# Sampling error of a threshold-voltage tail quantile

**Student:** I simulate $n$ devices with random traps, sort the threshold shifts and read off a high quantile. The central limit theorem concerns sums. A sorted value is not a sum, so why should it have a Gaussian error at all?

**Lecturer:** Because the position of a sorted value can be restated as a count, and a count is a sum. Let me fix the premises first.

1. The shifts $V_1,\dots,V_n$ are independent and share the distribution function $F(v)=P(V\le v)$.
2. The level $p$ satisfies $0<p<1$, and $F(v_p)=p$.
3. $F$ is differentiable at $v_p$, with slope $f(v_p)=F'(v_p)>0$.
4. The estimator is the order statistic $V_{(k)}$ with $k=\lceil np\rceil$, where $V_{(1)}\le\dots\le V_{(n)}$ are the sorted shifts.

The threshold without traps is the same constant for every device. Adding it moves every threshold quantile by that constant and leaves the sampling error unchanged, so we may work with shifts.

**Student:** Could several voltages satisfy $F(v)=p$? Then the target itself would be ambiguous.

**Lecturer:** Premise 3 excludes that. A positive slope makes $F$ smaller than $p$ just below $v_p$ and larger than $p$ just above it. Since $F$ never decreases, these inequalities extend to all lower and all higher voltages.

## From a sorted value to a count

**Student:** Then show me the count.

**Lecturer:** Let $N(v)$ be the number of devices with shift at most $v$. If $V_{(k)}\le v$, the first $k$ sorted shifts are all at most $v$, so $N(v)\ge k$. Conversely, if at least $k$ shifts are at most $v$, then the $k$-th smallest is among them. Therefore

$$P\bigl(V_{(k)}\le v\bigr)=P\bigl(N(v)\ge k\bigr).$$

Each device contributes 1 to $N(v)$ with probability $F(v)$ and 0 otherwise. By independence, $N(v)$ is binomial with $n$ trials and success probability $F(v)$. Its mean is $nF(v)$ and its variance is $nF(v)[1-F(v)]$.

**Student:** That gives the error of a count at a fixed voltage. I want the error of a voltage at a fixed count.

**Lecturer:** The slope of $F$ converts one into the other. Define the candidate scale

$$s_n=\frac{1}{f(v_p)}\sqrt{\frac{p(1-p)}{n}} .$$

The square root is the standard deviation of the fraction $N(v_p)/n$. It has no unit, and $f$ has the unit of an inverse voltage, so $s_n$ is a voltage. We have to prove that $(V_{(k)}-v_p)/s_n$ tends to a standard normal variable.

Fix a real number $t$, set $v_n=v_p+t s_n$ and write $F_n=F(v_n)$. Since $s_n$ is proportional to $n^{-1/2}$, differentiability at $v_p$ gives

$$F_n=p+f(v_p)\,t s_n+o(n^{-1/2})
=p+t\sqrt{\frac{p(1-p)}{n}}+o(n^{-1/2}).$$

The density has cancelled. That cancellation is what fixes the factor $1/f(v_p)$ in $s_n$.

**Student:** You still have to deal with the rounding in $k$.

**Lecturer:** Write $k=np+\delta_n$ with $0\le\delta_n<1$. Standardise the count by

$$Z_n=\frac{N(v_n)-nF_n}{\sqrt{nF_n(1-F_n)}},\qquad
a_n=\frac{k-nF_n}{\sqrt{nF_n(1-F_n)}} .$$

Then $P(V_{(k)}\le v_n)=P(Z_n\ge a_n)$. The numerator of $a_n$ is

$$k-nF_n=\delta_n-t\sqrt{np(1-p)}+o(\sqrt n).$$

Because $F_n\to p$ and $0<p<1$, the denominator is $\sqrt{np(1-p)}\,[1+o(1)]$. Division sends the terms with $\delta_n$ and $o(\sqrt n)$ to zero, and leaves

$$a_n\to -t .$$

## The normal limit

**Student:** The success probability $F_n$ changes with $n$. The usual central limit theorem keeps the distribution fixed.

**Lecturer:** So we use the Berry–Esseen theorem, which gives a bound for each $n$ separately. For a sum of $n$ independent, identically distributed terms with variance $\sigma^2>0$ and third absolute central moment $\rho<\infty$, the distribution function of the standardised sum differs from the standard normal function $\Phi$ by at most $C\rho/(\sigma^3\sqrt n)$. The constant $C$ depends neither on $n$ nor on the distribution.

For one term that is 1 with probability $q$ and 0 otherwise, $\sigma^2=q(1-q)$ and

$$\rho=q(1-q)^3+(1-q)q^3=q(1-q)\bigl[q^2+(1-q)^2\bigr]\le q(1-q).$$

The last step holds because $q^2+(1-q)^2=1-2q(1-q)\le1$. With $q=F_n$ we obtain

$$\sup_z\bigl|P(Z_n\le z)-\Phi(z)\bigr|\le\frac{C}{\sqrt{nF_n(1-F_n)}} .$$

The right side tends to zero at fixed $p$. Taking $z$ up to $a_n$ from below gives the same bound for $P(Z_n<a_n)$, since $\Phi$ is continuous. Hence

$$P\!\left(\frac{V_{(k)}-v_p}{s_n}\le t\right)
=1-P(Z_n<a_n)\to1-\Phi(-t)=\Phi(t).$$

This holds for every fixed $t$, so the asymptotic standard error is

$$\boxed{\,s_n=\frac{\sqrt{p(1-p)/n}}{f(v_p)}\,}$$

**Student:** So $s_n$ is the large-$n$ standard deviation of my estimator?

**Lecturer:** It is the standard deviation of the limiting normal law, and that is what "asymptotic standard error" means here. Convergence of distributions does not by itself give convergence of variances. Take a variable equal to $n$ with probability $1/n$ and to 0 otherwise. It tends to 0 in distribution, yet its mean is 1, its mean square is $n$, and its variance is $n-1$. We have proved a statement about probabilities, and we shall use it as one.

## Why the number beyond the quantile matters

**Student:** Your proof says $n\to\infty$. I have a large $n$, so I can go as far into the tail as I like.

**Lecturer:** The proof held $p$ fixed. Let the level move outwards with the sample size, $p=1-1/n$, so that $n(1-p)=1$ throughout. Take $F$ continuous, so that a voltage with $F(v_p)=p$ exists. The number $K$ of devices beyond $v_p$ is binomial with $n$ trials and probability $1/n$. Here $k=n-1$, so $V_{(k)}\le v_p$ means $K\le1$, and

$$P\bigl(V_{(k)}\le v_p\bigr)=\left(1-\frac1n\right)^n+\left(1-\frac1n\right)^{n-1}\to\frac2e .$$

A normal law centred on $v_p$ would require $1/2$. Since $e<4$, the limit $2/e$ is larger than $1/2$. Letting $n$ grow has not produced the normal law.

**Student:** Then what is the right measure of sample size?

**Lecturer:** In the upper tail it is the expected number beyond the quantile, $n(1-p)$. At general $p$, the count $K$ has mean $n(1-p)$ and variance $np(1-p)$. Its relative standard deviation is

$$r=\frac{\sqrt{np(1-p)}}{n(1-p)}=\sqrt{\frac{p}{n(1-p)}} .$$

For a small $r$ at $p$ near 1, $n(1-p)$ has to be large. The Berry–Esseen bound, evaluated at $v_p$, contains the same quantity: for $p\ge1/2$,

$$\tfrac12\,n(1-p)\le np(1-p)\le n(1-p),$$

so the bound becomes small precisely when $n(1-p)$ becomes large.

**Student:** That takes care of the count. You also replaced $F$ by a straight line.

**Lecturer:** Yes, and that step has its own condition. Rewrite the standard error as

$$s_n=\frac{1-p}{f(v_p)}\,r .$$

The voltage $(1-p)/f(v_p)$ is a local decay length of the tail. Suppose the tail near $v_p$ is exponential with this decay length. Then

$$1-F(v_p+ts_n)=(1-p)e^{-rt}
=(1-p)\left[1-rt+\frac{r^2t^2}{2}-\dots\right].$$

The quadratic term divided by the linear one has magnitude $r|t|/2$. For this tail, a large $n(1-p)$ therefore also justifies the straight line over a fixed range of $t$. For another tail shape, the change of $f$ over a few $s_n$ has to be checked with that shape.

## The trap model for a hafnium oxide gate

**Student:** My case may break premise 3. Some of my HfO$_2$ gates contain no charged trap, so their shift is zero. The distribution has a jump there.

**Lecturer:** The proof used the slope at $v_p$, not a density everywhere. A jump at zero does no harm if $v_p$ lies above zero. Let us make that concrete with a model gate oxide:

- The number $M$ of charged traps is Poisson distributed with mean $\lambda$.
- Each trap raises the threshold by an exponentially distributed amount with mean $\eta$.
- The amounts are independent of each other and of $M$, and they add.

Measure the shift as $x=v/\eta$. For one trap the density of $x$ is $e^{-x}$. Suppose that for $m$ traps it is $x^{m-1}e^{-x}/(m-1)!$. Adding one more trap gives the convolution

$$\int_0^x\frac{y^{m-1}e^{-y}}{(m-1)!}\,e^{-(x-y)}\,dy
=\frac{e^{-x}}{(m-1)!}\int_0^x y^{m-1}dy=\frac{x^m e^{-x}}{m!},$$

which is the same form with $m+1$ in place of $m$. By induction it holds for every $m\ge1$.

Weighting by the Poisson probabilities gives, for $x>0$,

$$g(x)=e^{-\lambda-x}\sum_{m=1}^{\infty}\frac{\lambda^m x^{m-1}}{m!\,(m-1)!}.$$

**Student:** Can that sum be closed?

**Lecturer:** Put $m=j+1$ and use $\lambda^{j+1}x^j=\sqrt{\lambda/x}\,(\lambda x)^{j+1/2}$. The modified Bessel function has the series

$$I_1(z)=\sum_{j=0}^{\infty}\frac{(z/2)^{2j+1}}{j!\,(j+1)!}.$$

With $z=2\sqrt{\lambda x}$ this yields

$$g(x)=e^{-\lambda-x}\sqrt{\frac{\lambda}{x}}\;I_1\!\left(2\sqrt{\lambda x}\right),\qquad f(v)=\frac{1}{\eta}\,g\!\left(\frac v\eta\right).$$

The factor $1/\eta$ comes from $dx=dv/\eta$. The probability of a zero shift is $P(M=0)=e^{-\lambda}$. Every term of the series is positive, and the series is continuous for $x>0$. So whenever $p>e^{-\lambda}$, the quantile lies above zero and premise 3 holds there. With $x_p=v_p/\eta$ it follows from

$$\int_{x_p}^{\infty}g(x)\,dx=1-p .$$

## Numerical illustration

**Student:** Give me numbers for the 99 percent quantile.

**Lecturer:** Take $p=0.99$ and $n=10000$ independent simulated devices. The model parameters are an assumed mean of $\lambda=4$ charged traps per gate and an assumed mean shift of $\eta=5$ mV per trap. The results belong to this model.

The probability of a zero shift is 0.0183, which is below $p$, so the quantile lies on the continuous part. Solving the tail equation and inserting its root give:

| Quantity | Value |
|---|---|
| Scaled quantile $x_p$ | 12.6 |
| Quantile $v_p=\eta x_p$ | 63.1 mV |
| Density $f(v_p)$ | 1.05 per volt |
| Expected devices beyond $v_p$, $n(1-p)$ | 100 |
| Relative spread of that number, $r$ | 0.0995 |
| Standard error $s_n$ | 0.952 mV |

The standard error is 1.51 percent of the quantile. Since $s_n\propto n^{-1/2}$, halving it takes four times as many devices.

**Student:** That is still a limit formula. Does it describe this particular $n$?

**Lecturer:** We can test it without the normal limit and without the straight line. Let $q_\pm=1-F(v_p\pm s_n)$, computed from the model's tail integral. Since $V_{(k)}\le v$ means that at most $n-k$ devices lie beyond $v$, the probability that the estimate falls between $v_p-s_n$ and $v_p+s_n$ is

$$\sum_{j=0}^{n-k}\binom nj\left[q_+^{\,j}(1-q_+)^{n-j}-q_-^{\,j}(1-q_-)^{n-j}\right].$$

Here $n-k=100$, and the sum is 0.6828. The normal law gives $\Phi(1)-\Phi(-1)=0.6827$. The two agree within 2 percent, so $s_n$ describes the one-standard-error interval for this sample.

**Student:** And if I stop after 100 devices?

**Lecturer:** Then one device is expected beyond $v_p$, and $k=n-1$. The estimate falls at or below the true quantile with probability $p^n+n(1-p)p^{n-1}=0.736$, where the centred normal law has $1/2$. For this quantile, the larger run supplies the tail count that the standard error needs.

With $n=10000$ devices the distribution function of the estimate stays close to the normal law, while with $n=100$ it lies well above that law at the true quantile, $t=0$. The curves show $P(V_{(k)}\le v_p+ts_n)$ computed from the model's tail integral, with $s_n$ taken for each $n$ and with $p=0.99$, $\lambda=4$ and $\eta=5$ mV held fixed.

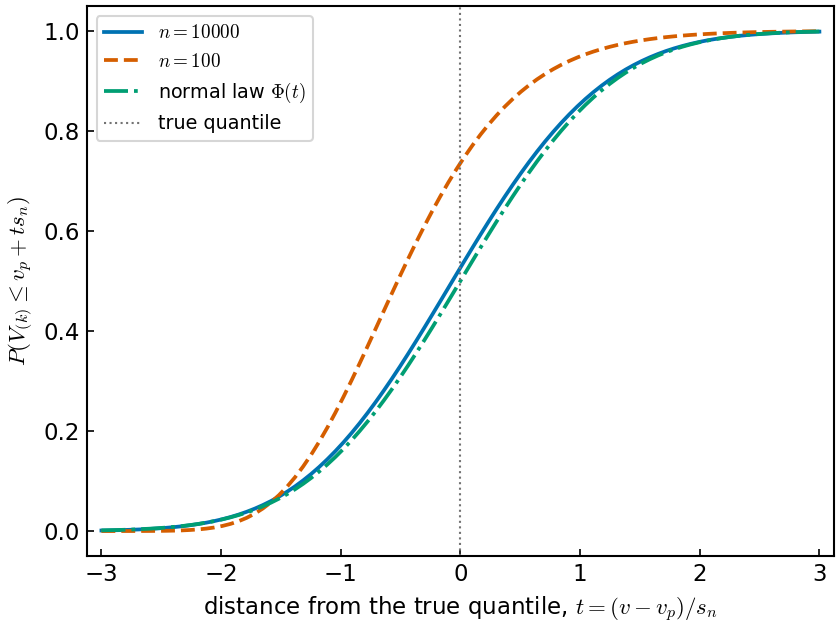

